\section*{When a polar crystal can no longer hold an electron back}

An electron in a polar semiconductor gains energy from the field and loses it by emitting longitudinal optical (LO) phonons. This guide finds the field above which the loss cannot balance the gain at any energy. Cover the text below each \textbf{Predict} line, commit to an answer, and then read on.

\subsection*{1. Premises and notation}

\begin{itemize}
\item The band is spherical and parabolic without an upper bound. An electron of wave vector $\mathbf k$ has kinetic energy $K=\hbar^2k^2/(2m)$ and speed $v=\hbar k/m$.
\item The LO phonons have one frequency $\omega_0$ at every wave vector $\mathbf q$, and $\mathbf q$ is treated as unbounded.
\item The lattice is at $T=0$, so there are no phonons to absorb, and emission is spontaneous.
\item The electron is alone: final states are empty, and no other carriers screen the coupling. LO emission is the one scattering process in the model.
\item The coupling is the Fröhlich interaction. In SI units, with crystal volume $V$, vacuum permittivity $\varepsilon_0$, and high-frequency and static relative permittivities $\kappa_\infty<\kappa_s$, its squared matrix element for emission is
\begin{equation}
|M_q|^2=\frac{e^2\hbar\omega_0}{2\varepsilon_0Vq^2}\,\Delta,
\qquad \Delta=\frac1{\kappa_\infty}-\frac1{\kappa_s}.
\label{eq:M}
\end{equation}
\item The field is uniform, with magnitude $E>0$, and $e>0$ is the elementary charge. The coordinate $x$ points along the electric force, whose magnitude is $eE$.
\end{itemize}

Two scales and one dimensionless variable will carry the algebra:
\begin{equation}
v_0=\sqrt{\frac{2\hbar\omega_0}{m}},\qquad
k_0=\frac{mv_0}{\hbar}=\sqrt{\frac{2m\omega_0}{\hbar}},\qquad
s=\sqrt{\frac{K}{\hbar\omega_0}} .
\label{eq:scales}
\end{equation}
Since $K$ is quadratic in $k$, it follows that $k=sk_0$ and $v=sv_0$.

\subsection*{2. Which phonons can be emitted?}

\textbf{Predict:} what is the smallest $s$ at which emission is possible?

The electron must pay $\hbar\omega_0$ and keep a non-negative kinetic energy, so $s\ge1$ is required. To find the permitted wave vectors, let the electron go from $\mathbf k$ to $\mathbf k-\mathbf q$, and let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. Energy conservation reads
\begin{equation}
g(\mu)\equiv\frac{\hbar^2q^2}{2m}-\frac{\hbar^2kq\mu}{m}+\hbar\omega_0=0 .
\label{eq:g}
\end{equation}
Because $\hbar\omega_0=\hbar^2k_0^2/(2m)$, the solution is
\begin{equation}
\mu_*=\frac{q^2+k_0^2}{2kq}.
\end{equation}
This is positive, so the remaining condition is $\mu_*\le1$, or $q^2-2kq+k_0^2\le0$. The permitted interval is therefore $q_-\le q\le q_+$ with
\begin{equation}
q_\pm=k_0\left(s\pm\sqrt{s^2-1}\right),\qquad s\ge1 .
\label{eq:q}
\end{equation}

\subsection*{3. The emission rate}

Fermi's golden rule gives the rate
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\sum_{\mathbf q}|M_q|^2\,\delta\!\left(g(\mu)\right).
\end{equation}
Replace the sum by $V/(2\pi)^3$ times an integral over $\mathbf q$. The azimuthal angle gives $2\pi$, which leaves
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\,\frac{V}{4\pi^2}
\int_0^\infty q^2\,dq\,|M_q|^2\int_{-1}^{1}d\mu\,\delta\!\left(g(\mu)\right).
\label{eq:golden}
\end{equation}

\textbf{Predict:} how does the inner integral depend on $q$?

The slope of $g$ has magnitude $\hbar^2kq/m$. The delta function thus yields $m/(\hbar^2kq)$ inside the interval \eqref{eq:q} and zero outside. The factor $q^2$ from the volume element cancels the $1/q^2$ of the coupling, so the integrand that remains is $1/q$:
\begin{equation}
\Gamma=\frac{e^2\omega_0\Delta}{4\pi\varepsilon_0}\,
\frac{m}{\hbar^2k}\int_{q_-}^{q_+}\frac{dq}{q}
=\frac{e^2\omega_0\Delta}{4\pi\varepsilon_0\hbar v}\,\ln\frac{q_+}{q_-}.
\label{eq:log}
\end{equation}
The logarithm simplifies. From \eqref{eq:q}, $q_+q_-=k_0^2$, hence $q_+/q_-=(q_+/k_0)^2$ and
\begin{equation}
\ln\frac{q_+}{q_-}=2\ln\!\left(s+\sqrt{s^2-1}\right)=2\,\mathrm{arccosh}\,s .
\end{equation}

\subsection*{4. The energy loss per unit time}

Each emission removes $\hbar\omega_0$, so the mean loss rate is $P=\hbar\omega_0\Gamma$. The prefactors can be collected in a characteristic field,
\begin{equation}
E_0=\frac{me\omega_0}{4\pi\varepsilon_0\hbar}
\left(\frac1{\kappa_\infty}-\frac1{\kappa_s}\right).
\label{eq:E0}
\end{equation}
In terms of it, \eqref{eq:log} becomes $\Gamma=2eE_0\,\mathrm{arccosh}(s)/(mv)$. Inserting $\hbar\omega_0=mv_0^2/2$ and $v=sv_0$ gives
\begin{equation}
P(s)=eE_0v_0\,\frac{\mathrm{arccosh}\,s}{s},\qquad s\ge1,
\label{eq:P}
\end{equation}
and $P=0$ for $s<1$.

\textbf{Predict:} does a faster electron lose energy at an ever greater rate?

Put $s=\cosh u$ with $u\ge0$. Then $P=eE_0v_0\,u/\cosh u$, and
\begin{equation}
\frac{d}{du}\,\frac{u}{\cosh u}=\frac{1-u\tanh u}{\cosh u}.
\label{eq:dP}
\end{equation}
The function $u\tanh u$ starts at zero, and for $u>0$ its derivative $\tanh u+u/\cosh^2u$ is positive. It grows without bound, so it passes the value 1 once. The loss rate thus rises to a single maximum and then falls. The maximum lies at the root $u_P$ of
\begin{equation}
u_P\tanh u_P=1,\qquad u_P=1.1997.
\end{equation}
With $1/\cosh^2u=1-\tanh^2u$, the position and height of the maximum are
\begin{equation}
\frac{K_P}{\hbar\omega_0}=\cosh^2u_P=3.28,
\qquad
P_{\max}=eE_0v_0\sqrt{u_P^2-1}=0.663\,eE_0v_0 .
\end{equation}

\subsection*{5. From loss per time to loss per distance}

Now switch on the field. Two further premises define the single-electron balance: the velocity stays parallel to the electric force, and the discrete emissions are replaced by their mean loss rate. Power balance then reads
\begin{equation}
\frac{dK}{dt}=eEv-P .
\label{eq:power}
\end{equation}

\textbf{Predict:} will the largest field that can be balanced belong to the energy $K_P$, where $P$ is greatest?

The gain $eEv$ also depends on speed. What the field must beat is therefore not $P$ but $P/v$, the loss per unit path. Divide \eqref{eq:power} by $v=dx/dt$:
\begin{equation}
\frac{dK}{dx}=e\left[E-E_0F(s)\right],\qquad
F(s)=\frac{\mathrm{arccosh}\,s}{s^2}\quad(s\ge1),
\label{eq:path}
\end{equation}
with $F=0$ for $s<1$. One factor $1/s$ in $F$ comes from $P$ and the other from the division by $v=sv_0$. A steady energy requires a vanishing right-hand side:
\begin{equation}
E=E_0\,\frac{\mathrm{arccosh}\,s}{s^2}.
\label{eq:balance}
\end{equation}

\subsection*{6. The largest field that can be balanced}

\textbf{Predict:} relative to $K_P$, will the maximum of $F$ lie at a lower or a higher energy?

The extra factor $1/s$ penalises high speed, so the maximum must move down. With $s=\cosh u$ again,
\begin{equation}
\frac{d}{du}\,\frac{u}{\cosh^2u}=\frac{1-2u\tanh u}{\cosh^2u}.
\label{eq:dF}
\end{equation}
By the same monotonicity as before there is one sign change, from positive to negative, at
\begin{equation}
2u_c\tanh u_c=1,\qquad u_c=0.77170.
\label{eq:uc}
\end{equation}
This fixes the critical energy,
\begin{equation}
\frac{K_c}{\hbar\omega_0}=\cosh^2u_c
=\frac{4u_c^2}{4u_c^2-1}=1.72.
\end{equation}
For the height, use $1/\cosh^2u_c=1-\tanh^2u_c$ and $\tanh u_c=1/(2u_c)$:
\begin{equation}
\boxed{\;E_c=E_0\left(u_c-\frac1{4u_c}\right)=0.448\,E_0\;}
\label{eq:Ec}
\end{equation}

Had you used the energy of greatest loss per time, \eqref{eq:balance} would have given $0.366\,E_0$. That lies below $E_c$: at this field the electron still has energies at which loss exceeds gain.

\subsection*{7. Why this maximum is a runaway threshold}

A maximum of a balance curve becomes a threshold through the dynamics in \eqref{eq:path}. Consider an electron that starts at rest.

\textbf{Predict:} for $0<E<E_c$, how many steady energies are there, and which one does the electron approach?

The function $F$ is zero at $s=1$, rises to its maximum, and then falls. Since $\cosh u\ge e^u/2$, it obeys $F\le4ue^{-2u}$, which tends to zero for large $u$. Every field between zero and $E_c$ therefore meets the curve twice, at energies $K_1<K_c<K_2$.
\begin{itemize}
\item For $K<K_1$ the gain exceeds the loss, and $K$ rises.
\item For $K_1<K<K_2$ the loss exceeds the gain, and $K$ falls.
\item For $K>K_2$ the gain exceeds the loss again, and $K$ rises.
\end{itemize}
The lower balance is stable and the upper one unstable. An electron starting from rest climbs towards $K_1$ and does not pass it. An electron injected above $K_2$ escapes even though $E<E_c$, because its loss per path falls as it speeds up.

\textbf{Predict:} what changes when $E>E_c$?

The two balances have merged at $K_c$ and disappeared. Since $E_0F\le E_c$ at every energy, \eqref{eq:path} gives
\begin{equation}
\frac{dK}{dx}\ge e(E-E_c)>0
\quad\Longrightarrow\quad
K(x)\ge e(E-E_c)\,x
\label{eq:bound}
\end{equation}
for a start at rest at $x=0$. The energy exceeds any chosen value after a finite path. This is polar runaway, and $E_c$ is its threshold for an electron starting from rest. At $E=E_c$ itself, such an electron still approaches $K_c$ from below.

The plot below shows the loss per path $F$ against the energy above the emission threshold, on a logarithmic axis, with three fields as horizontal lines. The line for $E=2E_c/3$ cuts the curve twice, at $K_1$ on the rising side and at $K_2$ on the falling side. The line for $E=E_c$ touches it only at the maximum, where $K=K_c$, and the line for $E=4E_c/3$ stays above it everywhere.

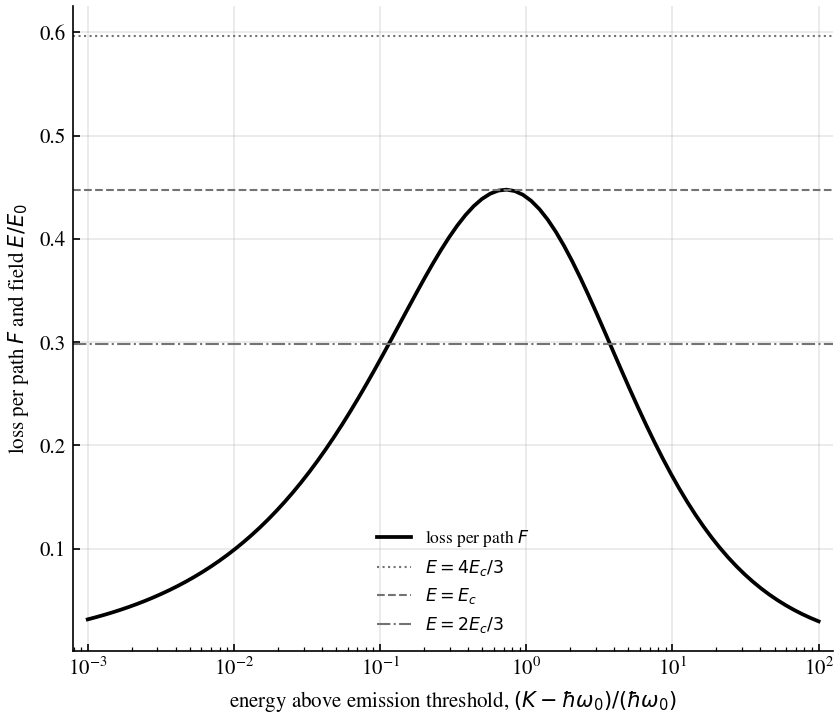

The path to a target energy $K_t>\hbar\omega_0$ follows by separating variables in \eqref{eq:path}. Up to $\hbar\omega_0$ there is no loss. Beyond it, $K=\hbar\omega_0\cosh^2u$ and $dK=2\hbar\omega_0\cosh u\sinh u\,du$, so
\begin{equation}
x_t=\frac{\hbar\omega_0}{eE_0}\left[\frac{E_0}{E}
+\int_0^{u_t}\frac{2\cosh u\,\sinh u\;du}{E/E_0-u/\cosh^2u}\right],
\qquad \cosh^2u_t=\frac{K_t}{\hbar\omega_0}.
\label{eq:xt}
\end{equation}

\textbf{Predict:} between which two simple lengths must $x_t$ lie?

The loss per path lies between zero and $eE_c$. Hence
\begin{equation}
\frac{K_t}{eE}<x_t<\frac{K_t}{e(E-E_c)} .
\label{eq:bracket}
\end{equation}

\subsection*{8. Illustration: a model ZnS electroluminescent layer}

Represent the ZnS layer by a model semiconductor that satisfies the premises above. Its parameters are assumed: $m=0.3\,m_e$, with $m_e$ the free-electron mass, $\hbar\omega_0=40\,\mathrm{meV}$, $\kappa_\infty=5$ and $\kappa_s=8$. The results belong to this model. The layer is $d=500\,\mathrm{nm}$ thick, and a voltage $U$ across it produces the uniform field $E=U/d$.

Equation \eqref{eq:E0} gives $E_0=170\,\mathrm{kV/cm}$, and \eqref{eq:Ec} gives
\begin{equation}
E_c=76.2\,\mathrm{kV/cm},\qquad
U_c=E_cd=3.81\,\mathrm{V}.
\end{equation}
The critical energy is $K_c=68.9\,\mathrm{meV}$.

\textbf{Predict:} which of the voltages $2\,\mathrm{V}$ and $50\,\mathrm{V}$ lets an electron starting from rest run away?

At $2\,\mathrm{V}$ the field is $40.0\,\mathrm{kV/cm}$, below threshold. Solving \eqref{eq:balance} gives
\begin{equation}
K_1=42.6\,\mathrm{meV},\qquad K_2=275\,\mathrm{meV}.
\end{equation}
An electron starting from rest stays below $K_1$. To escape at this voltage it would have to be injected above $K_2$.

At $50\,\mathrm{V}$ the field is $1000\,\mathrm{kV/cm}$, which is $13.1$ times the threshold. No balance exists, and the electron runs away. For a target energy $K_t=2\,\mathrm{eV}$, \eqref{eq:xt} yields
\begin{equation}
x_t=20.4\,\mathrm{nm},
\end{equation}
between the bounds $20.0\,\mathrm{nm}$ and $21.6\,\mathrm{nm}$ from \eqref{eq:bracket}. The model electron reaches the target energy inside the layer.